# Residual strain at equilibrium above the critical thickness

**Student:** A film thicker than critical contains misfit dislocations. Why should its remaining strain forget the misfit it started with?

**Lecturer:** That follows from a particular energy model, so let us state the model first.

- Film and substrate are isotropic with the same shear modulus $\mu$ and Poisson ratio $\nu$. The substrate is thick and unstrained.
- $f$ is the magnitude of the misfit and $e$ that of the remaining in-plane film strain, equal along two perpendicular directions. Both strains have the same sign, so $0\le e\le f$.
- Two perpendicular arrays lie in the interface, each with $n=1/p$ lines per unit length, where $p$ is the spacing.
- $b$ is the length of the Burgers vector. It makes an angle $\theta$ with the line and an angle $\lambda$ with the in-plane normal to the line.
- Within each array, the Burgers components along the line and out of the interface average to zero.
- Each line has an energy $W$ per length that does not depend on the spacing, and crossings add no energy.
- Lines can enter and move until the total energy is least. The thickness satisfies $h>b$.

**Student:** Start with the film. Is its energy density half of stress times strain?

**Lecturer:** Half for each of two directions. The top surface is free, so the normal stress is zero. With Young's modulus $2\mu(1+\nu)$, Hooke's law reads

$$e=\frac{\sigma-\nu\sigma}{2\mu(1+\nu)},\qquad \sigma=Me,\qquad M=\frac{2\mu(1+\nu)}{1-\nu}.$$

The energy density is $\tfrac12\sigma e+\tfrac12\sigma e=Me^2$, and the film energy per area is $Me^2h$.

**Student:** And where does $W$ come from?

**Lecturer:** From the work of making the dislocation by displacing the two faces of a cut. Split the Burgers vector into a screw part $b\cos\theta$ and an edge part $b\sin\theta$. At distance $r$ from the line, the tractions along these two displacements are

$$\frac{\mu b\cos\theta}{2\pi r}\qquad\text{and}\qquad \frac{\mu b\sin\theta}{2\pi(1-\nu)r}.$$

The tractions grow linearly with the displacement, which gives a factor $\tfrac12$. Each traction is perpendicular to the other displacement, so there is no cross term. I take $h$ as the outer radius. The core enters through the inner radius $b/\mathrm e$, where $\mathrm e$ is the base of natural logarithms. Then

$$W=\int_{b/\mathrm e}^{h}\frac{\mu b^2}{4\pi r}\left[\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right]dr
=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right].$$

The two radii are premises of the model. The inner one produces the $+1$.

**Student:** How do you connect the number of lines to the strain?

**Lecturer:** Each line relieves a displacement $b\cos\lambda$ across itself. With $n$ lines per length,

$$f-e=nb\cos\lambda .$$

Each array has line length $n$ per area, so the two together have $2n$. The total energy per area is therefore

$$U(e)=Me^2h+\frac{2(f-e)}{b\cos\lambda}\,W .$$

**Student:** But $f$ is right there in the energy!

**Lecturer:** It is there as a constant. Differentiate at fixed $h$:

$$\frac{dU}{de}=2Mhe-\frac{2W}{b\cos\lambda}.$$

The constant has gone. Setting the derivative to zero gives $e=W/(Mhb\cos\lambda)$. Insert $M$ and $W$; the factors $\mu$ and $1-\nu$ cancel:

$$\boxed{e_h=\frac{b(1-\nu\cos^2\theta)}{8\pi(1+\nu)h\cos\lambda}\left[\ln\frac hb+1\right]}$$

The second derivative is $2Mh>0$, so this is a minimum. In fact $U(e)-U(e_h)=Mh(e-e_h)^2$.

**Student:** For a very thin film your formula could give more strain than the misfit.

**Lecturer:** Then the constraint $e\le f$ decides. If $e_h>f$, the energy falls all the way up to $e=f$, and the film holds no misfit lines. If $e_h<f$, the minimum lies inside the allowed range. The changeover is at $e_h=f$. To see that it happens once, write

$$e_h=K\,\frac{\ln x+1}{x},\qquad x=\frac hb,\qquad K=\frac{1-\nu\cos^2\theta}{8\pi(1+\nu)\cos\lambda}.$$

The derivative of $(\ln x+1)/x$ is $-\ln x/x^2$, negative for $x>1$. The strain $e_h$ thus falls from $K$ towards zero as $h$ grows from $b$. For $f<K$ there is one critical thickness $h_c>b$, and

$$h_c=\frac{b(1-\nu\cos^2\theta)}{8\pi(1+\nu)f\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].$$

**Student:** Is that the thickness from the balance of forces, or just something similar?

**Lecturer:** The same one. Let a threading segment advance by $dx$ in a coherent film, leaving a length $dx$ of misfit line. If the glide plane is inclined to the interface by $\psi$, the swept area is $h\,dx/\sin\psi$. The film stress does work $Mf\,b\cos\lambda\sin\psi$ per unit of that area. The angle $\psi$ cancels, and the work is $Mf\,hb\cos\lambda\,dx$. The new line costs $W\,dx$. Balance requires $Mf\,hb\cos\lambda=W$, which is $e_h=f$.

**Student:** I still distrust the independent lines. What if they lie closer together than the film is thick?

**Lecturer:** Then the outer radius needs mending. The average field of the arrays is already in the film term. Let the lines be evenly spaced, and let the Burgers components along the line and out of the interface alternate in sign from line to line. The rest of an array's field then has in-plane wave numbers $\pi m/p$ with $m\neq0$. In isotropic elasticity, apart from the correction due to the free surface, these parts decay from the interface as $\exp(-\pi|m||z|/p)$, up to a factor linear in the distance $|z|$. Their reach is set by $p$. For $p<h$ I therefore replace the outer radius $h$ by $p$, and keep the core premise:

$$U_p(n)=Mh(f-nb\cos\lambda)^2+2nA\left[\ln\frac1{nb}+1\right],\qquad A=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}.$$

**Student:** So I just change the logarithm in the boxed formula?

**Lecturer:** Not quite: the line energy now depends on $n$ as well. The derivative of $n[\ln(1/(nb))+1]$ is $\ln(1/(nb))$, so the $+1$ disappears. With $A=KMb^2\cos\lambda$, the stationary condition is

$$e_p=K\,\frac bh\,\ln\frac pb,\qquad p=\frac{b\cos\lambda}{f-e_p}.$$

The second derivative is

$$\frac{d^2U_p}{dn^2}=2Mhb^2\cos^2\lambda\left[1-\frac{Kp}{h\cos\lambda}\right],$$

positive throughout $p<h$ if $K<\cos\lambda$. A stationary point in that range is then its minimum. Here the misfit does enter, through $p$. Independence of $f$ belongs to the model with a fixed line energy.

**Student:** Show me with 500 nm of ZnSe on GaAs.

**Lecturer:** Take a (001) interface, a line along $[1\bar10]$ and a Burgers vector $\tfrac a2[101]$. The in-plane normal to the line is $[110]$, so $\cos\theta=\cos\lambda=\tfrac12$ and $b=a/\sqrt2$. The inputs are:

- The compiled lattice constant of ZnSe is 5.6676 Å (Albrecht 1997), which gives $b=$ 4.01 Å.
- The compiled elastic constants of ZnSe are $C_{11}=$ 85.9 GPa and $C_{12}=$ 50.6 GPa (Oses 2018). The isotropic relation $\nu=C_{12}/(C_{11}+C_{12})$ gives the model value $\nu=$ 0.371.
- The misfit magnitude is assumed to be $f=$ 0.0027.

Then $K=$ 0.0527, which is larger than $f$ and smaller than $\cos\lambda$. The fixed-line-energy model gives $h_c=$ 44.7 nm, so the film is above critical thickness. The two models give:

| Outer radius | Residual strain | Spacing $p$ (nm) |
|---|---|---|
| $h$ | 3.43 × 10⁻⁴ | 85.0 |
| $p$ | 2.24 × 10⁻⁴ | 80.9 |

**Student:** The first row has the lines closer together than the thickness!

**Lecturer:** Yes, so its outer radius $h$ exceeds the reach set by the spacing. The second row also has $p<h$, as its own premise requires. For this film I therefore use the second row: a residual strain of 2.24 × 10⁻⁴, with 91.7 % of the assumed misfit relieved. These are results of the isotropic model with the assumed misfit.

Film thickness $h$ is varied in the plot, which shows the residual strain in the fixed-line-energy model for three misfits, with $b$, $\nu$ and the angles of the ZnSe example held fixed. Each film keeps its full misfit up to its own critical thickness, which is 44.7 nm for $f=$ 0.0027. Beyond it, each curve joins the same falling line $e_h$, and in this model the strain no longer tells which misfit the film started with.

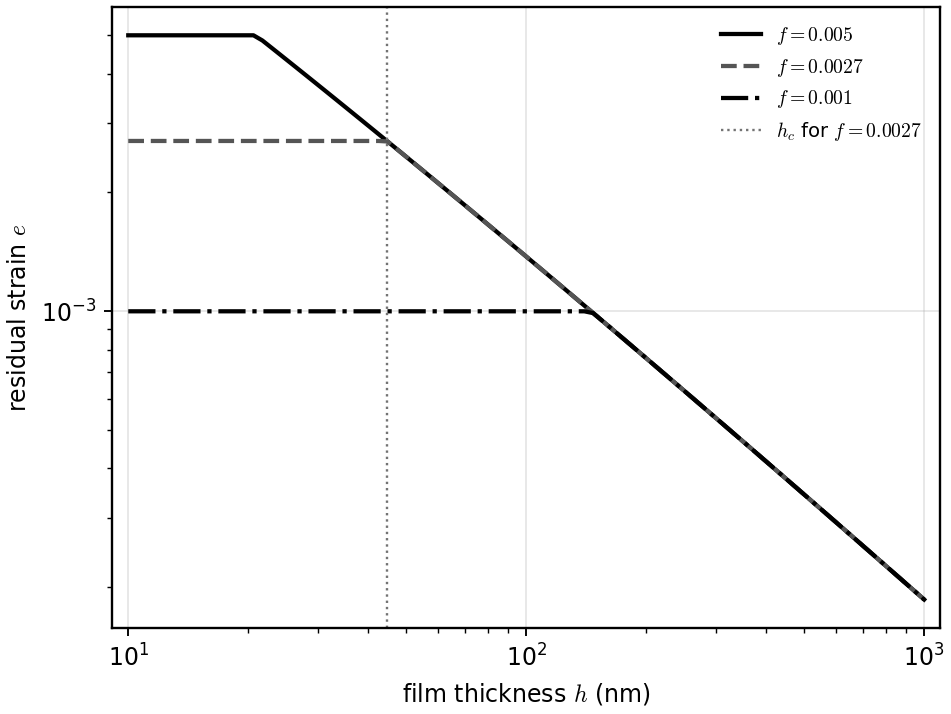

